# Back-diffusion of air through a non-isothermal furnace mouth: limits and scaling

## 1. Model and conventions

- A straight tube of radius $R$. The coordinate $z$ runs inward from the mouth ($z=0$, subscript 1) to the start of the hot zone ($z=L$, subscript 2). The purge flows toward the mouth, along $-z$, with molar-average speed $v>0$.
- The gas is an ideal binary mixture of O₂ and N₂ at uniform pressure $p$, with number density $c=p/k_BT$. The O₂ mole fraction is $x$. Outside air fixes $x(0)=x_0$; write $x_L=x(L)$.
- The state is steady, without buoyancy or thermal diffusion, and the wall is impermeable and inert. $T$, $v$ and $x$ are uniform over a cross-section (plug flow). Section 9 replaces the plug by a parabolic profile.
- The temperature is linear in $z$: $T=T_1+(T_2-T_1)z/L$.
- The diffusion coefficient is $D=D_1(T/T_1)^n$ with $D_1\propto1/p$. The assumed exponent is $n$ = 1.75, written $7/4$ in formulas; general $n$ is kept where it shows the structure.
- The feed gas carries an O₂ fraction $x_f$. Wafers, lumped into the plane $z=L$, consume $Kc_2x_L$ molecules per unit time and unit tube cross-section. $K$ is a velocity.

Between $0$ and $L$ nothing is consumed. The total flux toward the mouth, $N=cv$, is therefore constant, and

$$v=v_1\,T/T_1,\qquad v_1=\frac{Q}{\pi R^2},$$

with $Q$ the volume flow at the mouth. The O₂ flux, counted positive inward, is constant too. By Fick's law,

$$j=-Nx-cD\,\frac{dx}{dz}.\tag{1}$$

**Setting.** Tube diameter 200 mm, $T_1$ = 300 K, $T_2$ = 1200 K, $p$ = 100 kPa, $L$ = 50 cm, $Q$ = 20 cm³/s. Assumed model parameters: $D_1$ = 0.2 cm²/s and $x_0$ = 0.2. All numbers below are those of this model. The speed falls from $v_2$ = 0.255 cm/s in the hot zone to $v_1$ = 0.0637 cm/s at the mouth.

## 2. Dimensional analysis

Dividing (1) by $N$ removes the density. Seven dimensional quantities remain: $v_1$, $D_1$, $L$, $R$, $K$, $T_1$, $T_2$. They contain three dimensions (length, time, temperature), so Buckingham's theorem gives four groups:

$$\mathrm{Pe}=\frac{v_1L}{D_1},\qquad \theta=\frac{T_2}{T_1},\qquad s=(1-x_f)\frac{K}{v_2},\qquad P=\frac{v_1R}{D_1}.$$

These are the axial Péclet number, the temperature ratio, a Damköhler number and the radial Péclet number. The factor $1-x_f$ in $s$ simplifies the balance in Section 3. The pure numbers $n$, $x_0$ and $x_f$ complete the list. In plug flow $R$ enters through $v_1$, and $P$ drops out.

In terms of the molecular flow rate $\dot N=\pi R^2N$,

$$\mathrm{Pe}=\frac{\dot N L}{\pi R^2\,c_1D_1}.$$

- At fixed flow, $\mathrm{Pe}\propto L/R^2$. Doubling the diameter takes four times the flow to keep Pe.
- The product $c_1D_1$ does not depend on $p$. At fixed $\dot N$, neither does Pe.

The local decay length is $\ell=D/v=\ell_1(T/T_1)^{n-1}$. For $n>1$ heating raises $D$ faster than $v$, so a hot length of tube attenuates less than an equal cold one.

Setting: Pe = 15.9, $\theta$ = 4, $\ell_1$ = 3.14 cm, $\ell_2$ = 8.89 cm.

## 3. Solution

Equation (1) reads $d(x+j/N)/dz=-(v/D)(x+j/N)$. Hence

$$x(z)+\frac jN=\Big(x_0+\frac jN\Big)e^{-\mathcal E(z)},\qquad \mathcal E(z)=\int_0^z\frac vD\,dz'.\tag{2}$$

Put $\tau=T/T_1$ and $m=2-n$. Then $v/D=\tau^{m-1}/\ell_1$ and $dz=L\,d\tau/(\theta-1)$, which gives

$$\mathcal E(z)=\mathrm{Pe}\,\frac{\tau^m-1}{m(\theta-1)}.\tag{3}$$

The full exponent $E=\mathcal E(L)$ factorises:

$$E=\mathrm{Pe}\;g(\theta),\qquad g=\frac{\theta^m-1}{m(\theta-1)}.\tag{4}$$

The thermal factor $g$ is the average of $\tau^{1-n}$ over the length $L$.

**Closure.** The feed supplies what leaves through the mouth and what is consumed, a total flux $N+Kc_2x_L$. The O₂ balance of the region $z\ge L$ is

$$j+x_f\,(N+Kc_2x_L)=Kc_2x_L .$$

With $N=c_2v_2$ this is $j/N=sx_L-x_f$. Insert it in (2) at $z=L$ and solve:

$$x_L=\frac{x_0e^{-E}+x_f\,(1-e^{-E})}{1+s\,(1-e^{-E})}.\tag{5}$$

**Base case: pure feed, no consumption.** For $x_f=0$ and $s=0$ the net O₂ flux vanishes. With $n=7/4$,

$$\boxed{\;\frac{x_L}{x_0}=e^{-E},\qquad E=\frac{v_1L}{D_1}\;\frac{4\,T_1^{3/4}\big(T_2^{1/4}-T_1^{1/4}\big)}{T_2-T_1}\;}\tag{6}$$

No step required $x\ll1$, so (6) covers trace O₂ and the air at the mouth alike. Sections 4 to 6 treat this base case.

Setting: $g$ = 0.552, $E$ = 8.79, $x_L/x_0$ = 1.52 × 10⁻⁴, and $x_L$ = 30.5 ppm.

## 4. The Péclet number

**Small Pe.** Expand the exponential:

$$\frac{x_L}{x_0}=1-g\,\mathrm{Pe}+\tfrac12g^2\,\mathrm{Pe}^2-\dots$$

Air fills the tube, and the purge removes a fraction proportional to $Q$.

**Crossover.** Attenuation by a factor $e$ needs $\mathrm{Pe}=1/g$. This defines a flow scale:

$$Q_*=\frac{\pi R^2D_1}{gL},\qquad E=\frac{Q}{Q_*}.\tag{7}$$

Here $1/g$ = 1.81 and $Q_*$ = 2.28 cm³/s. Each further factor of ten in $x_L$ costs the same added flow, $Q_*\ln10$ = 5.24 cm³/s.

**Large Pe.** The O₂ is confined to a layer at the mouth. For $E\ge1$ define its depth $z_e$ by $\mathcal E(z_e)=1$. With $\epsilon=(\theta-1)/\mathrm{Pe}$, equation (3) gives $\tau^m=1+m\epsilon$ there, so

$$z_e=\ell_1\,\frac{(1+m\epsilon)^{1/m}-1}{\epsilon}=\ell_1\Big[1+\frac{n-1}{2}\,\epsilon+O(\epsilon^2)\Big].\tag{8}$$

The small parameter $\epsilon$ is the relative temperature rise over one cold decay length. Setting: $\epsilon$ = 0.188 and $z_e$ = 3.371 cm; the two-term form gives 3.364 cm.

The layer and its tail respond differently to heating. As Pe grows, $z_e/\ell_1\to1$. The value at $L$, compared with that of a tube held at $T_1$, is

$$\frac{x_L}{x_L^{\rm cold}}=e^{(1-g)\mathrm{Pe}},$$

which grows without bound for $g<1$. It reaches $e$ at $\mathrm{Pe}=1/(1-g)$ = 2.23 and equals 1240 in the setting.

| $Q$ (cm³/s) | Pe | $E$ | $x_L/x_0$ | $x_L/x_0$, tube at $T_1$ |
|---|---|---|---|---|
| 2 | 1.59 | 0.879 | 0.415 | 0.204 |
| 10 | 7.96 | 4.39 | 0.0123 | 3.50 × 10⁻⁴ |
| 20 | 15.9 | 8.79 | 1.52 × 10⁻⁴ | 1.22 × 10⁻⁷ |
| 40 | 31.8 | 17.6 | 2.32 × 10⁻⁸ | 1.50 × 10⁻¹⁴ |

## 5. The temperature ratio

For $n>1$ and $\theta>1$ the integrand $\tau^{1-n}$ decreases along the tube, so its average obeys

$$\theta^{1-n}<g<1.$$

**Nearly isothermal.** Put $\delta=\theta-1$ and $\xi=z/L$. Expand $(1+\delta\xi)^{1-n}$ and use the averages $\langle\xi\rangle=1/2$, $\langle\xi^2\rangle=1/3$:

$$g=1-\frac{n-1}{2}\,\delta+\frac{n(n-1)}{6}\,\delta^2-\dots\tag{9}$$

For $n=7/4$ this is $1-\frac38\delta+\frac7{32}\delta^2-\dots$. The binomial series has radius of convergence 1, and the setting, with $\delta$ = 3, lies outside it.

**Expansion about the mean temperature.** Write $\tau=\bar\tau(1+h\eta)$, with $\bar\tau=(1+\theta)/2$, $h=(\theta-1)/(\theta+1)$ and $\eta$ uniform on $[-1,1]$. Odd powers of $\eta$ average to zero:

$$g=\bar\tau^{\,1-n}\Big[1+\frac{n(n-1)}{6}\,h^2+O(h^4)\Big].\tag{10}$$

Since $|h|<1$ for every $\theta>0$, this series converges for any temperature ratio. For $n>1$ the function $\tau^{1-n}$ is convex, and Jensen's inequality gives $g\ge\bar\tau^{\,1-n}$. Evaluating $v/D$ at the mean temperature therefore overestimates $x_L$.

**Large $\theta$** ($n=7/4$). Take the leading power out of (4):

$$g=4\theta^{-3/4}\,\frac{1-\theta^{-1/4}}{1-\theta^{-1}}=4\theta^{-3/4}\big[1-\theta^{-1/4}+O(\theta^{-1})\big].\tag{11}$$

The leading term is four times the value for a tube held at $T_2$. The correction decays as a fourth root, so $g$ reaches a fraction 0.9 of the leading term at $\theta$ = 1.0 × 10⁴.

**Crossover.** The asymptotes $g=1$ and $g=4\theta^{-3/4}$ meet at $\theta=4^{4/3}$ = 6.35. The setting lies below this value, where the leading term of (11) exceeds the bound $g<1$.

**Small $\theta$** (mouth hotter than the interior). Equation (4) has the symmetry

$$g(1/\theta)=\theta^{\,n-1}g(\theta).$$

It states that at fixed $N$ the exponent is unchanged when the temperature profile is reversed. For $n=7/4$ it maps (11) into

$$g=4\big[1-\theta^{1/4}+O(\theta)\big],$$

and the crossover into $\theta=4^{-4/3}$ = 0.157. The limit is finite because $\tau^{-3/4}$ is integrable at $\tau=0$.

## 6. The diffusion exponent

Take $\theta>1$ throughout this section.

**Near $n=1$.** At $n=1$, $v$ and $D$ rise in proportion and $g=1$. Expanding $\tau^{1-n}=1-(n-1)\ln\tau+\dots$ and averaging,

$$g=1-(n-1)\Big(\frac{\theta\ln\theta}{\theta-1}-1\Big)+O\big((n-1)^2\big).$$

**General $n$.** With the gradient $G=(T_2-T_1)/L$, equation (4) becomes a difference of two end terms:

$$E=\frac1m\Big(\frac{T_2}{G\,\ell_2}-\frac{T_1}{G\,\ell_1}\Big).\tag{12}$$

Each term is the local thermal length $T/G$ divided by the local decay length. Their ratio is $\theta^m=e^M$, so the controlling group is $M=m\ln\theta$.

- $M\gg1$, which needs $n<2$: the hot end dominates, and $E=\dfrac{T_2}{mG\ell_2}\,(1-e^{-M})$.
- $M\ll-1$, which needs $n>2$: the cold end dominates, and $E=\dfrac{T_1}{|m|G\ell_1}\,(1-e^{-|M|})$. At fixed $G$, extending the ramp to higher temperature leaves $E$ bounded.
- $|M|\ll1$: equal intervals of $\ln T$ contribute equally at leading order. Expanding $\theta^m-1=e^M-1$,

$$g=\frac{\ln\theta}{\theta-1}\Big[1+\frac M2+O(M^2)\Big].\tag{13}$$

**Crossover.** The regimes meet at $|M|=1$. For $n=7/4$ this is $\theta=e^4$ = 54.6. The setting has $M$ = 0.347 and lies on the logarithmic side. By (3), half of $E$ has accumulated where $\tau^m=(1+\theta^m)/2$: at $T$ = 637 K, or $z$ = 18.7 cm.

**The forms compared.** An error $\Delta g$ multiplies $x_L$ by $e^{-\mathrm{Pe}\,\Delta g}$. A given relative accuracy in $x_L$ thus needs an absolute accuracy in $g$ that scales as $1/\mathrm{Pe}$.

| Form | $g$ | $x_L$ (ppm) |
|---|---|---|
| Closed form (4) | 0.552 | 30.5 |
| Whole tube at $T_1$ | 1 | 0.0245 |
| Whole tube at $T_2$ | 0.354 | 720 |
| Mean temperature, (10), one term | 0.503 | 66.8 |
| Mean temperature, (10), two terms | 0.543 | 35.5 |
| Large $\theta$, (11), two terms | 0.414 | 274 |
| Logarithmic, (13), two terms | 0.542 | 35.8 |

## 7. Feed purity

Set $s=0$ and $0<x_f<x_0/2$. Equation (5) becomes

$$x_L=x_f+(x_0-x_f)\,e^{-E}.$$

**Crossover.** The two terms are equal at

$$E_f=\ln\frac{x_0-x_f}{x_f}.$$

- Below $E_f$, air dominates: $x_L=(x_0-x_f)\,e^{-E}\,[1+e^{-(E_f-E)}]$.
- Above $E_f$, the feed dominates: $x_L=x_f\,[1+e^{-(E-E_f)}]$. More flow cannot bring $x_L$ below $x_f$.

Both corrections are exponential in $|E-E_f|$. The width of the crossover is thus of order 1 in $E$, or $Q_*$ in flow, whatever the purity.

A target $x_t$ between $x_f$ and $x_0$ requires

$$Q_t=Q_*\ln\frac{x_0-x_f}{x_t-x_f},\tag{14}$$

which diverges logarithmically as $x_t\to x_f$. Since $Q_*\propto1/g$, the temperature ramp raises the required flow by the factor $1/g$ for every target.

With an assumed $x_f$ = 0.1 ppm, $E_f$ = 14.5, reached at $Q_f=Q_*E_f$ = 33.0 cm³/s. The setting has $E<E_f$ and is dominated by air. A target of 1 ppm needs $Q_t$ = 28.0 cm³/s, against 15.5 cm³/s for a tube at $T_1$.

The plot below shows $x_L$ against the flow $Q$ for the ramp and for tubes held at $T_1$ and at $T_2$ that carry the same flux $N$, with plug flow, $s=0$, $x_f$ = 0.1 ppm and the other parameters of the setting. While air dominates, each curve is a straight line on the logarithmic axis, with a slope proportional to $g$: 1 at $T_1$, 0.552 for the ramp and 0.354 at $T_2$. All three level off at the same floor $x_f$, the ramp near $Q_f$, so heating raises the flow needed for a target but leaves the attainable purity unchanged.

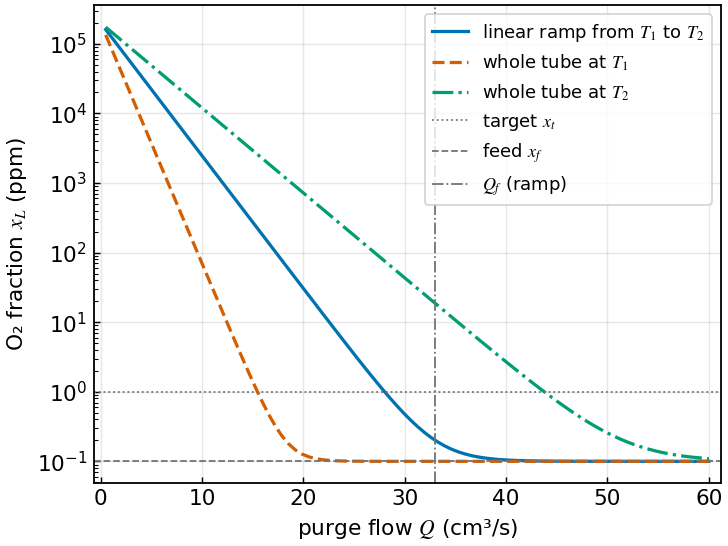

## 8. Consumption by the wafers

Set $x_f=0$, so that $s=K/v_2$. In (5) the sink enters through $\sigma=s(1-e^{-E})$. With $j=Nsx_L$,

$$x_L=\frac{x_0e^{-E}}{1+\sigma},\qquad j=j_{\max}\,\frac{\sigma}{1+\sigma},\qquad j_{\max}=\frac{Nx_0}{e^E-1}.\tag{15}$$

**Small $\sigma$: limited by reaction.** Here $x_L=x_0e^{-E}(1-\sigma+\dots)$. Equation (6) is the leading term, and the uptake is proportional to $K$.

**Large $\sigma$: limited by supply.** Here $j=j_{\max}(1-1/\sigma+\dots)$. The uptake becomes independent of $K$, and $x_L$ falls as $1/K$.

The supply limit has two regimes of its own. Using $N/E=c_1D_1/(gL)$,

$$j_{\max}=\frac{c_1D_1x_0}{gL}\Big(1-\frac E2+\dots\Big)\quad(E\ll1),$$

$$j_{\max}=Nx_0e^{-E}\big(1+e^{-E}+\dots\big)\quad(E\gg1).$$

The first is diffusion through a stagnant column, with its conductance raised by $1/g$.

**Crossover.** The condition $\sigma=1$ gives

$$K_*=\frac{v_2}{1-e^{-E}}.$$

For $E\gg1$, $K_*\to v_2$: the wafers compete with removal by the flow. For $E\ll1$, $K_*\to\theta D_1/(gL)$: they compete with resupply by diffusion.

Setting: $K_*$ = 0.255 cm/s. An assumed $K$ = 0.1 cm/s gives $\sigma$ = 0.393, on the reaction-limited side, and $x_L$ = 21.9 ppm.

For any $K$, the uptake is at most $\pi R^2j_{\max}$ = 1.47 × 10¹⁶ molecules per second. Let it spread evenly over an assumed wafer area $A_w$ = 1 m² and form an oxide that binds an assumed $n_{\rm ox}$ = 2 × 10²² O₂ molecules per cm³. The growth rate is then bounded by

$$\frac{\pi R^2j_{\max}}{A_w\,n_{\rm ox}},$$

which is 7.35 × 10⁻⁴ nm/s.

## 9. The radial Péclet number

To isolate the effect of the velocity profile, take a long **isothermal** tube with pure feed and no sink. The speed toward the mouth is $u=2v(1-\rho^2)$, where $\rho=r/R$ and $v$ is the mean. In this section $P=vR/D$ is taken at the temperature of that tube.

The steady equation is $-u\,\partial_zx=D\nabla^2x$. Insert $x=f(\rho)\,e^{-\kappa z/R}$:

$$-\frac1\rho(\rho f')'+\lambda\,(1-\rho^2)f=\kappa^2f,\qquad \lambda=2P\kappa,\qquad f'(0)=f'(1)=0.\tag{16}$$

The lowest eigenvalue at given $\lambda$ yields the slowest decay. Plug flow would give $\kappa=P$. The trial function $f=1$ in the Rayleigh quotient gives $\kappa^2\le\lambda/2=P\kappa$, so $\kappa\le P$: the parabolic profile attenuates no more strongly than the plug.

**Small $P$.** Treat $\lambda$ as a perturbation and write $f=1+\lambda f_1+\dots$. The first-order eigenvalue is the area average $\lambda\langle1-\rho^2\rangle=\lambda/2$. The correction obeys $(\rho f_1')'/\rho=\frac12-\rho^2$, so $f_1=\rho^2/8-\rho^4/16$ up to a constant. The second-order eigenvalue is $\lambda^2\langle(\frac12-\rho^2)f_1\rangle=-\lambda^2/192$. Substituting $\lambda=2P\kappa$,

$$\kappa=P\Big[1-\frac{P^2}{48}+O(P^4)\Big].\tag{17}$$

**Large $P$.** The mode concentrates in the slow gas at the wall. Put $t=\mu(1-\rho)$ with $\mu^3=2\lambda$, and $f=w(t)$. Equation (16) becomes

$$\mu^2\,(-w''+tw)+\mu\,\big(w'-\tfrac12t^2w\big)+O(1)=\kappa^2w .$$

At leading order $w=\mathrm{Ai}(t-a)$ and $\kappa^2=a\mu^2$. The wall condition makes $-a$ the first zero of $\mathrm{Ai}'$, with $a$ = 1.019.

Integration by parts with $w''=(t-a)w$, over $0<t<\infty$, gives

$$\frac{\int ww'\,dt}{\int w^2dt}=-\frac1{2a},\qquad \frac{\int t^2w^2dt}{\int w^2dt}=\frac{8a^2}{15}+\frac1{5a}.$$

First-order perturbation theory then yields

$$\kappa^2=a\mu^2-b\mu+O(1),\qquad b=\frac{4a^2}{15}+\frac{3}{5a}.$$

Eliminate $\mu$ with $\mu^3=4P\kappa$:

$$\kappa=2a^{3/4}\sqrt P-\frac{3b}{4\sqrt a}+O(P^{-1/2}).\tag{18}$$

The coefficient of $\sqrt P$ is 2.03, and the constant subtracted is 0.643. The decay rate now grows as $\sqrt Q$, where plug flow gives growth proportional to $Q$.

**Crossover.** The leading terms of (17) and (18) meet at $P_c=4a^{3/2}$ = 4.11. At fixed $N$, $P\propto T^{1-n}$, so a cold tube reaches $P_c$ at a lower flow than a hot one. At $T_1$ that flow is $Q_P=\pi RD_1P_c$ = 25.8 cm³/s.

For the flux $N$ of the setting:

| Tube temperature | $P$ | $\kappa/P$ from (17) | $\kappa/P$ from (16), solved numerically |
|---|---|---|---|
| 300 K | 3.18 | 0.789 | 0.851 |
| 1200 K | 1.13 | 0.974 | 0.975 |

Both values of $P$ lie below $P_c$. The plug-flow values $Q_t$ and $Q_f$ of Section 7 both exceed $Q_P$: at those flows a tube at $T_1$ with a parabolic profile is past the crossover to the square-root law.

## 10. Map of the regimes

| Group | Small side | Large side | Crossover | Setting |
|---|---|---|---|---|
| Pe | air fills the tube | layer at the mouth | $1/g$ = 1.81 | 15.9 |
| $\theta$ (above 1) | $g\to1$ | $g\to4\theta^{-3/4}$ | 6.35 | 4 |
| $M$ (positive) | $g\to\ln\theta/(\theta-1)$ | hot end dominates | 1 | 0.347 |
| $E/E_f$ | air sets $x_L$ | feed sets $x_L$ | 1 | 0.606 |
| $\sigma$ | limited by reaction | limited by supply | 1 | 0.393 |
| $P$ (isothermal, at $T_1$) | $\kappa\propto Q$ | $\kappa\propto\sqrt Q$ | 4.11 | 3.18 |